## Layered yield with separate and shared clustering

### Model and result

A die passes through $n$ layers, or process modules. Let $N_i$ be the number of fatal defects that layer $i$ puts on the die, with mean $m_i>0$. The die is good when every $N_i$ is zero, and the yield $Y$ is the probability of that event. Write $m=\sum_i m_i$ and $N=\sum_i N_i$.

Clustering enters through random factors that multiply the defect means. A gamma factor with parameter $\alpha>0$ has the density

$$f_\alpha(g)=\frac{\alpha^\alpha}{\Gamma(\alpha)}\,g^{\alpha-1}e^{-\alpha g},\qquad g>0,$$

so its mean is 1 and its variance is $1/\alpha$. A small $\alpha$ means strong clustering. Given the factors $G_1,\dots,G_n$, the counts are independent and Poisson, with means $m_iG_i$. Each $N_i$ is then negative binomial. Two cases are compared.

- **Separate factors.** The $G_i$ are independent, with parameters $\alpha_i$.
- **Shared factor.** All $G_i$ equal one gamma factor $G$ with parameter $\beta$. Every layer then has the same parameter $\beta$.

The result has three parts. For separate factors,

$$Y_{\rm ind}=\prod_{i=1}^n\left(1+\frac{m_i}{\alpha_i}\right)^{-\alpha_i}. \tag{1}$$

The single negative binomial law with the same mean and variance as $N$ has the parameter $\alpha$ given by

$$\frac1\alpha=\sum_{i=1}^n\left(\frac{m_i}{m}\right)^2\frac1{\alpha_i}. \tag{2}$$

For a shared factor,

$$Y_{\rm sh}=\left(1+\frac m\beta\right)^{-\beta}\;\ge\;\prod_{i=1}^n\left(1+\frac{m_i}{\beta}\right)^{-\beta}, \tag{3}$$

where the right side is the product of the separate layer yields. The inequality is strict for $n\ge2$. The matched $\alpha$ in (2) and the shared $\beta$ in (3) are different quantities.

### First derivation: averaging over the gamma factor

**Layer yield.** For $t\ge0$, the Laplace transform of the gamma density is

$$E\,e^{-tG}=\frac{\alpha^\alpha}{\Gamma(\alpha)}\int_0^\infty g^{\alpha-1}e^{-(\alpha+t)g}\,dg
=\left(\frac{\alpha}{\alpha+t}\right)^{\alpha}=\left(1+\frac t\alpha\right)^{-\alpha}. \tag{4}$$

A Poisson count with mean $m_iG_i$ is zero with probability $e^{-m_iG_i}$. Averaging over $G_i$ and using (4) with $t=m_i$ gives

$$P(N_i=0)=\left(1+\frac{m_i}{\alpha_i}\right)^{-\alpha_i}.$$

With separate factors the counts are independent, so these probabilities multiply. This is (1).

**Matched parameter.** The law of total variance splits the variance of $N_i$ into the mean of the conditional variance and the variance of the conditional mean:

$$\operatorname{Var}N_i=E[m_iG_i]+\operatorname{Var}(m_iG_i)=m_i+\frac{m_i^2}{\alpha_i}.$$

Independence makes the variances add:

$$\operatorname{Var}N=m+\sum_i\frac{m_i^2}{\alpha_i}.$$

By the same argument, a single negative binomial count with mean $m$ and parameter $\alpha$ has variance $m+m^2/\alpha$. Equating the two variances and dividing by $m^2$ gives (2).

**Shared factor.** Given $G$, all counts are zero with probability

$$\prod_i e^{-m_iG}=e^{-mG}.$$

Averaging with (4), now with parameter $\beta$ and $t=m$, gives $Y_{\rm sh}=(1+m/\beta)^{-\beta}$.

**Ordering.** Put $x_i=m_i/\beta>0$. Expanding the product gives

$$\prod_i(1+x_i)=1+\sum_i x_i+\sum_{i<j}x_ix_j+\cdots\;\ge\;1+\sum_i x_i=1+\frac m\beta.$$

All omitted terms are positive, and at least one is present for $n\ge2$. Raising both sides to the power $-\beta$ reverses the inequality and gives (3).

### Second derivation: the defect rate after a clean history

This route follows the die as its exposure to defects grows. It replaces the integral transform by differential equations.

**Exposure line.** Take first a single gamma factor $G$ with parameter $\alpha$. Let defects arrive along a line with coordinate $t\ge0$. Given $G$, they form a Poisson process of rate $G$. Let $X(t)$ be the number of defects up to $t$. An interval of length $m_i$ then holds a Poisson count with mean $m_iG$, and disjoint intervals hold conditionally independent counts. Layers that share a factor are therefore represented by consecutive intervals on one line. Layers with separate factors are represented by separate lines.

**Updated rate.** Suppose $k$ defects have arrived up to $t$, at known positions. Given $G=g$, the probability density of this history is $g^ke^{-gt}$. Bayes' theorem multiplies it by the prior density, which leaves a density proportional to

$$g^{\alpha+k-1}e^{-(\alpha+t)g}.$$

This is a gamma density with shape $\alpha+k$ and rate $\alpha+t$, whose mean is their quotient. The defect rate given the history is therefore

$$\lambda_k(t)=\frac{\alpha+k}{\alpha+t}. \tag{5}$$

Each defect found raises the expected rate of further defects, and each clean stretch lowers it.

**Zero defects.** Let $P_0(t)=P(X(t)=0)$. A clean die leaves the clean state at rate $\lambda_0(t)$, so

$$\frac{dP_0}{dt}=-\frac{\alpha}{\alpha+t}P_0,\qquad P_0(0)=1,$$

and hence

$$P_0(t)=\left(\frac{\alpha}{\alpha+t}\right)^\alpha.$$

For separate factors, each layer has its own line starting at $t=0$, with parameter $\alpha_i$ and length $m_i$. The lines are independent, so their clean probabilities multiply to (1).

**Mean and variance.** Let $\mu(t)=E\,X(t)$. From (5),

$$\frac{d\mu}{dt}=\frac{\alpha+\mu}{\alpha+t},\qquad \mu(0)=0,$$

whose solution is $\mu=t$. An arrival changes $X^2$ by $2X+1$. With $\nu(t)=E\,X(t)^2$,

$$\frac{d\nu}{dt}=\frac{E[(2X+1)(\alpha+X)]}{\alpha+t}=\frac{2\nu+(2\alpha+1)t+\alpha}{\alpha+t}.$$

The variance is $v=\nu-t^2$. Substituting $\nu=v+t^2$ and subtracting the derivative of $t^2$ from both sides gives

$$\frac{dv}{dt}=\frac{2v}{\alpha+t}+1,\qquad v(0)=0. \tag{6}$$

The solution is $v=t+t^2/\alpha$: its derivative is $1+\frac{2}{\alpha}t$, and the right side of (6) has the same value because $v=t(\alpha+t)/\alpha$.

Separate lines therefore contribute a total variance $\sum_i(m_i+m_i^2/\alpha_i)$. One line of length $m$ and parameter $\alpha$ has variance $m+m^2/\alpha$. Equality of the two is (2).

**Shared factor.** Now all layers lie on one line with parameter $\beta$. Put $M_0=0$ and $M_i=m_1+\cdots+m_i$. Let $q_i$ be the probability that layer $i$ is clean, given that all earlier layers are clean. Then

$$q_i=\exp\left(-\int_{M_{i-1}}^{M_i}\frac{\beta}{\beta+t}\,dt\right)
=\left(\frac{\beta+M_{i-1}}{\beta+M_i}\right)^{\beta}. \tag{7}$$

The product of the $q_i$ telescopes:

$$Y_{\rm sh}=\prod_i q_i=\left(\frac{\beta}{\beta+m}\right)^\beta=\left(1+\frac m\beta\right)^{-\beta}.$$

**Ordering.** Let $y_i=(1+m_i/\beta)^{-\beta}$ be the yield of layer $i$ taken alone. Its line starts at zero exposure. With $t=M_{i-1}+u$ in (7), the two rates compare as

$$\frac{\beta}{\beta+M_{i-1}+u}\le\frac{\beta}{\beta+u},\qquad 0\le u\le m_i,$$

with strict inequality for $i\ge2$. Hence $q_i\ge y_i$, and multiplication over the layers gives (3). The gain comes from information: a die that is clean so far is more likely to have a small $G$.

### What the matched parameter gives

Equation (2) matches two moments, which does not in general match the probability of zero defects. Put $\theta_i=m_i/\alpha_i$ and $w_i=m_i/m$. Equation (1) can be written as

$$-\ln Y_{\rm ind}=m\int_0^1\sum_i\frac{w_i}{1+u\theta_i}\,du. \tag{8}$$

The function $1/(1+u\theta)$ is strictly convex in $\theta$ for $u>0$, and (2) gives $\sum_iw_i\theta_i=m/\alpha$. Jensen's inequality therefore yields

$$-\ln Y_{\rm ind}\ge m\int_0^1\frac{du}{1+um/\alpha}=\alpha\ln\left(1+\frac m\alpha\right),$$

so that

$$Y_{\rm ind}\le\left(1+\frac m\alpha\right)^{-\alpha}. \tag{9}$$

Equality holds exactly when all ratios $m_i/\alpha_i$ are equal.

### Transistor, contact and metal modules

Let the transistor, contact and metal modules have mean fatal defect counts of 0.2, 0.1 and 0.3 per die, a total of 0.600.

**Separate factors.** Take assumed clustering parameters of 3, 0.5 and 1 in the same order. Equation (1) gives a yield of 0.5786. The matched parameter from (2) is 2.919, and the single negative binomial law with this parameter gives 0.5795. The matched law lies above the product, as (9) requires.

**Shared factor.** Now let one factor with an assumed parameter of 2 act on all three modules. The table compares each module alone with the same module after clean predecessors.

| Module | Yield alone, $y_i$ | Yield after clean predecessors, $q_i$ |
|---|---|---|
| Transistor | 0.8264 | 0.8264 |
| Contact | 0.9070 | 0.9149 |
| Metal | 0.7561 | 0.7825 |
| Product | 0.5668 | 0.5917 |

Multiplying the separate yields understates the yield of this model by 2.49 percentage points.

The gap between the shared-factor yield and the product of the separate yields narrows as $\beta$ grows, and both curves fall towards the yield without clustering, $e^{-m}$. They are plotted against $\beta$ with the module means held at 0.2, 0.1 and 0.3; the vertical line marks the value used in the table.

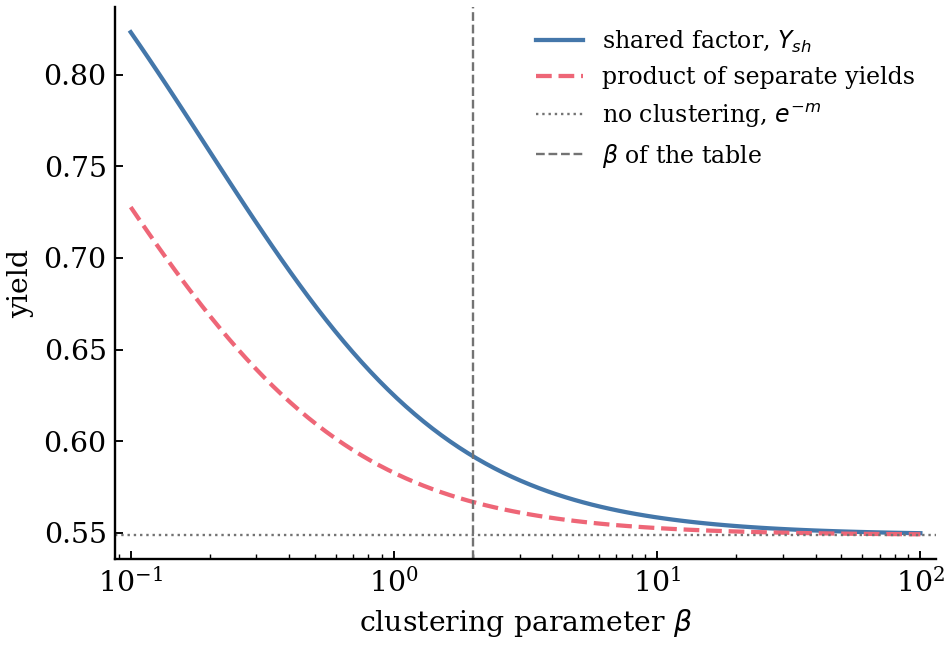

If the three modules kept this common parameter but had independent factors, (2) would give a matched parameter of 5.143. Putting that value into the shared formula would lose most of the yield gain from sharing the factor: the yield would be 0.5669 instead of 0.5917.

### What each route assumes

**Common premises.** Both routes use Poisson counts that are independent given the factors, factors of mean 1, and a die that fails with its first fatal defect. Equations (1) and (2) are derived for independent factors across layers. Equation (3) is derived for one factor that is identical in all layers, and it compares yields at fixed layer means and fixed $\beta$.

**First route.** The closed yield formulas use the gamma density through the transform (4). The variance step needs the mean and variance of each factor, but not the rest of its density. The ordering also holds without the gamma density. Let $G$ be any nonnegative shared factor and $G'$ an independent copy. For $r,t\ge0$, the functions $e^{-rg}$ and $e^{-tg}$ both decrease or stay constant as $g$ grows, so

$$0\le E\left[(e^{-rG}-e^{-rG'})(e^{-tG}-e^{-tG'})\right]
=2\left(E\,e^{-(r+t)G}-E\,e^{-rG}\,E\,e^{-tG}\right).$$

Adding one layer at a time extends this to $n$ layers.

**Second route.** This route adds an exposure line on which the defects arrive one at a time. The line is a construction that reproduces the joint law of the layer counts, so it places no further condition on them. The order of the layers changes the individual $q_i$ but leaves their product unchanged. The gamma density enters through the updated rate (5). That rate can itself be taken as the premise on each line: the zero-defect probability, the mean, the variance and the ordering then follow without reference to a hidden factor.